Surface photovoltage near flat bands: a false plateau and its repair

The first derivation in this section is wrong. It finds the logarithmic law of the surface photovoltage while the surface barrier is high, but it leaves out the Dember voltage of the neutral region and so predicts a plateau equal to the dark band bending. The corrected derivation shows that the plateau belongs to the barrier and that the photovoltage goes on rising.

Model and conventions

An n-type semiconductor with fully ionised donors and bulk electron density n₀ fills x > 0. It is nondegenerate, at uniform temperature T, in a steady state and at open circuit. The elementary charge is q, and V_T = kT/q. A barrier region 0 < x < w, in which the bands bend upward, is followed by a quasi-neutral region x > w. The electrostatic potential ψ is zero deep in the bulk, and the field is E = −dψ/dx. The barrier height, as a voltage, is U = ψ(w) − ψ(0); its dark value is V₀. The surface photovoltage V is ψ(0) in the light minus ψ(0) in the dark. There are four further premises.

(a) Light is absorbed in a sheet at the surface, where it creates Φ electron–hole pairs per unit area and time. Thermally generated holes are left out.

(b) The barrier region is thin: nothing recombines inside it, and each quasi-Fermi level is flat across it.

(c) The surface states are so numerous that their fractional occupancy is taken as fixed. They capture electrons and holes with the same constant velocity s and emit electrons at their dark rate.

(d) In the neutral region n = n₀ + Δ and p = Δ, where the excess density Δ(x) vanishes deep in the bulk and recombines at the rate Δ/τ. The mobilities are constant, with b = μ_n/μ_p > 1, and the diffusion coefficients are D_n = μ_n V_T and D_p = μ_p V_T.

A fraction η of the pairs recombines at the surface, so the photocurrent delivered to the surface states is qηΦ. The wrong and the corrected treatments are compared at equal ηΦ.

The example is a model of a c-plane n-type GaN surface at T = 300 K. The compiled band gap is 3.44 eV (Wing 2021), and the compiled static dielectric constant along c is ε = 10.4 (Ioffe Institute). The ultraviolet photons have the energy hν = 3.8 eV, above the gap. The remaining parameters are assumed: n₀ = 10¹⁶ cm⁻³, V₀ = 0.8 V, μ_n = 400 cm²/(V s), μ_p = 20 cm²/(V s), τ = 20 ns and s = 10⁴ cm/s. All numerical results are therefore the model's. Here V_T = 25.9 mV and b = 20. The dark depletion width √(2εε₀V₀/(qn₀)) is 303 nm and the Debye length √(εε₀V_T/(qn₀)) is 38.5 nm; both are shorter than the hole diffusion length L = √(D_p τ) = 1.02 μm.

The wrong attempt

Let Δ_w be the excess density at x = w. By premise (b), the carrier densities at the surface follow from those at w through Boltzmann factors:

n_s = (n₀ + Δ_w) exp(−U/V_T),   p_s = Δ_w exp(U/V_T).   (1)

The dark electron density at the surface is n_s0 = n₀ exp(−V₀/V_T). In the steady state the surface states take up electrons and holes at the same net rate:

s(n_s − n_s0) = ηΦ,   s p_s = ηΦ.   (2)

Write V_b = V₀ − U for the reduction of the barrier, δ = Δ_w/n₀ for the injection level, and J₀ = q s n_s0. The electron balance in (2) is then a diode law,

qηΦ = J₀[(1 + δ) exp(V_b/V_T) − 1],   (3)

whose right side becomes J₀[exp(V_b/V_T) − 1] for δ ≪ 1. Solving for V_b gives

V_b = V_L − V_T ln(1 + δ),   V_L = (kT/q) ln(1 + qηΦ/J₀).   (4)

The function V_L is the logarithmic law. It is linear, V_L ≈ V_T qηΦ/J₀, for qηΦ ≪ J₀, and it rises by V_T ln 10 per decade of ηΦ for qηΦ ≫ J₀.

The hole balance fixes δ. Put y = exp(−U/V_T), y₀ = exp(−V₀/V_T) and r = ηΦ/(s n₀). The two equations (2) become (1 + δ)y = y₀ + r and δ = ry, so that

r = (y − y₀)/(1 − y²),   δ = y(y − y₀)/(1 − y²).   (5)

The first of these is a quadratic equation for y, with the positive root

y = 2(r + y₀)/[1 + √(1 + 4r(r + y₀))].   (6)

Since dr/dy = (1 − 2yy₀ + y²)/(1 − y²)² is positive, y rises steadily from y₀ to 1 as r goes from zero to infinity. Strong light flattens the bands without reversing their bending.

The attempt now argues that the region x > w is neutral, that it therefore holds no field, and that the whole photovoltage falls across the barrier:

ψ(w) = 0, hence V = V_b.   (7, wrong)

With (6) this gives

V_wrong = V₀ + V_T ln y,   V_wrong → V₀ as r → ∞.   (8, wrong)

According to (8), the photovoltage of the GaN model cannot exceed 800 mV, and its value in strong light measures the dark band bending directly.

The symptom

At open circuit no current passes through the surface. In a steady state the total current density J is independent of x, so it must vanish at every depth. In the neutral region the drift and diffusion currents of the two carriers add up to

J = q(μ_n n + μ_p p)E + q(D_n − D_p) dΔ/dx.   (9)

If E = 0, as the attempt claims, the holes obey D_p d²Δ/dx² = Δ/τ, and Δ = Δ_w exp[−(x − w)/L]. With the diffusion velocity v = √(D_p/τ), equation (9) then gives J(w) = −q(b − 1)vΔ_w. Equations (1) and (2) give ηΦ = sΔ_w/y, and therefore

|J(w)|/(qηΦ) = (b − 1)(v/s) y.   (10)

The supposed open-circuit solution carries a current. Electrons would leave the surface region b times as fast as holes, and the surface would gain positive charge without end.

The factor y explains why the defect is hidden at a high barrier. In the GaN model the ratio (10) is 0.0042 at U = 200 mV. At U = 10 mV it is 6.6: the current that ought to be zero is larger than the photocurrent itself.

The faulty line

Equations (1) to (6) make no statement about the field beyond w, and they stand. The fault is in (7). Quasi-neutrality says that the difference between the excess electron and hole densities is small compared with either of them. By Gauss's law that small difference can still support a field, whose value is set by the condition J = 0. From ψ(0) = ψ(w) − U in the light and ψ(0) = −V₀ in the dark, the correct line is

V = V_b + V_D,   V_D = ψ(w).   (11)

The potential drop V_D across the illuminated neutral region is the Dember voltage.

The mended derivation

Setting J = 0 in (9) and using the Einstein relations gives

E = −V_T (b − 1)(dΔ/dx)/[b n₀ + (b + 1)Δ].   (12)

Where Δ falls with depth, this field points into the bulk. It holds back the electrons and pushes the holes forward until their fluxes are equal. The Dember voltage is the integral of E from w to infinity. Changing the variable from x to Δ turns it into V_T (b − 1) times the integral of 1/[b n₀ + (b + 1)Δ] from 0 to Δ_w, so that

V_D = V_T [(b − 1)/(b + 1)] ln[1 + (b + 1)δ/b].   (13)

It is positive, like V_b, and it depends on the profile Δ(x) through the edge value alone. Equations (4), (11) and (13) give the photovoltage under premises (a) to (d):

V = (kT/q) ln(1 + qηΦ/J₀) − V_T g(δ),   (14)

g(δ) = ln(1 + δ) − [(b − 1)/(b + 1)] ln[1 + (b + 1)δ/b].

Here δ = ry, with y from (6).

It remains to find η. Inserting (12) into the hole flux Γ = μ_p ΔE − D_p dΔ/dx gives Γ = −D_a dΔ/dx, with the ambipolar coefficient

D_a = D_p b(n₀ + 2Δ)/[b n₀ + (b + 1)Δ].   (15)

Multiply the continuity equation dΓ/dx = −Δ/τ by Γ and integrate over the neutral region. The result is that Γ(w)² equals 2/τ times the integral of D_a Δ over Δ from 0 to Δ_w. With Δ = tΔ_w this reads

Γ(w) = κvΔ_w,   κ² = 2 ∫₀¹ t b(1 + 2δt)/[b + (b + 1)δt] dt.   (16)

Because D_a/D_p lies between 1 and 2b/(b + 1), κ lies between 1 and √(2b/(b + 1)). Every pair recombines either at the surface or in the bulk, so Φ = ηΦ + Γ(w). With Δ_w = yηΦ/s this gives

η = 1/(1 + κvy/s).   (17)

Thus η is close to 1 when vy/s ≪ 1, and it tends to a smaller constant as the bands flatten.

The regimes of the corrected result

The function g vanishes at δ = 0, and its derivative is

dg/dδ = (1 + 2δ)/[(1 + δ)(b + (b + 1)δ)].

This lies between 0 and 1/b, so 0 ≤ g ≤ δ/b. Equation (5) gives δ < 1/[exp(2U/V_T) − 1], and the logarithm in (13) is no greater than (b + 1)δ/b. Hence

0 ≤ V_L − V < (V_T/b)/[exp(2U/V_T) − 1],

0 ≤ V_D < V_T [(b − 1)/b]/[exp(2U/V_T) − 1].   (18)

While the remaining barrier is several times V_T, both quantities are exponentially small, and V, V_b and V_L agree. The photovoltage is then linear in weak light and logarithmic in strong light. In the GaN model J₀ = 5.8 × 10⁻¹³ A/cm², so the change from linear to logarithmic behaviour occurs near Φ = J₀/q = 3.6 × 10⁶ cm⁻² s⁻¹. The logarithmic slope is 59.5 mV per decade.

When U falls to about V_T, the barrier ceases to confine the holes to the surface and δ grows. For r ≫ 1, y tends to 1 and δ/r tends to 1, so (11) and (13) give

V ≈ V₀ + V_T [(b − 1)/(b + 1)] ln[(b + 1)r/b].   (19)

The barrier has given up all of V₀, but the photovoltage continues to rise, by 53.9 mV per decade in the GaN model. The plateau of (8) is recovered in the limit of equal mobilities, b → 1, in which the spurious current (10) also vanishes.

The corrected photovoltage (14) is compared with the wrong result (8) and the logarithmic law V_L in the figure, as functions of r = ηΦ/(s n₀) for the GaN model with T = 300 K, V₀ = 0.8 V and b = 20. The three curves coincide for r ≪ 1, but near r = 1 the wrong one bends over toward the plateau V₀, while V crosses V₀ and goes on rising a little below V_L. The widening gap between V and V_wrong is the Dember voltage V_D.

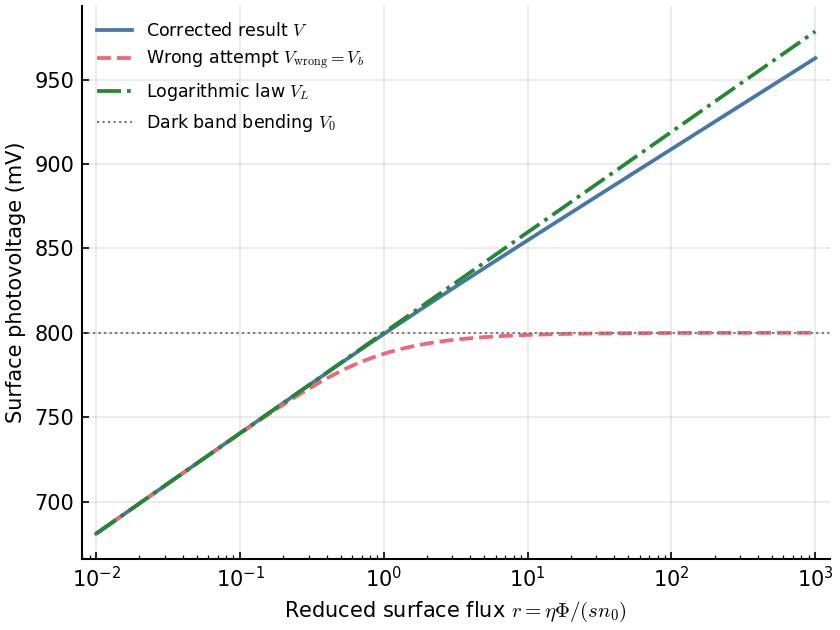

The size of the error

For each chosen barrier U, equation (5) gives r and δ, and (17) gives η. The absorbed power per unit area is P = hνΦ = hν s n₀ r/η. The error of the attempt is V − V_wrong = V_D.

U (mV) | P (W/cm²) | η | δ | V_wrong (mV) | V_D (mV) | V (mV) | V_L (mV)
200 | 0.0266 | 1.000 | 1.9 × 10⁻⁷ | 600.0 | 4.7 × 10⁻⁶ | 600.0 | 600.0
50 | 9.65 | 0.931 | 0.021 | 750.0 | 0.5 | 750.5 | 750.5
25 | 32.5 | 0.832 | 0.17 | 775.0 | 3.8 | 778.8 | 779.0
10 | 107 | 0.715 | 0.86 | 790.0 | 15.0 | 805.0 | 806.0
2 | 635 | 0.619 | 6.0 | 798.0 | 46.4 | 844.4 | 848.2

The error is below 1 mV in the first two rows. It equals the remaining barrier at U = 12.1 mV, which is reached at P = 85.3 W/cm². There V = V₀ although the bands are still bent, and in stronger light V exceeds the ceiling claimed by (8).

In the last row the error is 46.4 mV. This is 5.5 percent of the photovoltage, but 23 times the remaining barrier. Taking that photovoltage for the dark band bending overestimates V₀ by 44.4 mV. If V₀ is known instead, equation (7) yields a barrier V₀ − V = −44.4 mV. Its sign is wrong: it indicates electron accumulation at a surface whose bands still bend upward by 2 mV.

In the same row V_L exceeds V by 3.80 mV, less than a tenth of V_D. The reason is visible in (14): for large b the Dember voltage restores most of the term V_T ln(1 + δ) that injection removes from V_b. Near flat bands the logarithmic law therefore follows the sum V_b + V_D more closely than the barrier reduction V_b, and the remaining barrier has to be found from U = V₀ − V + V_D.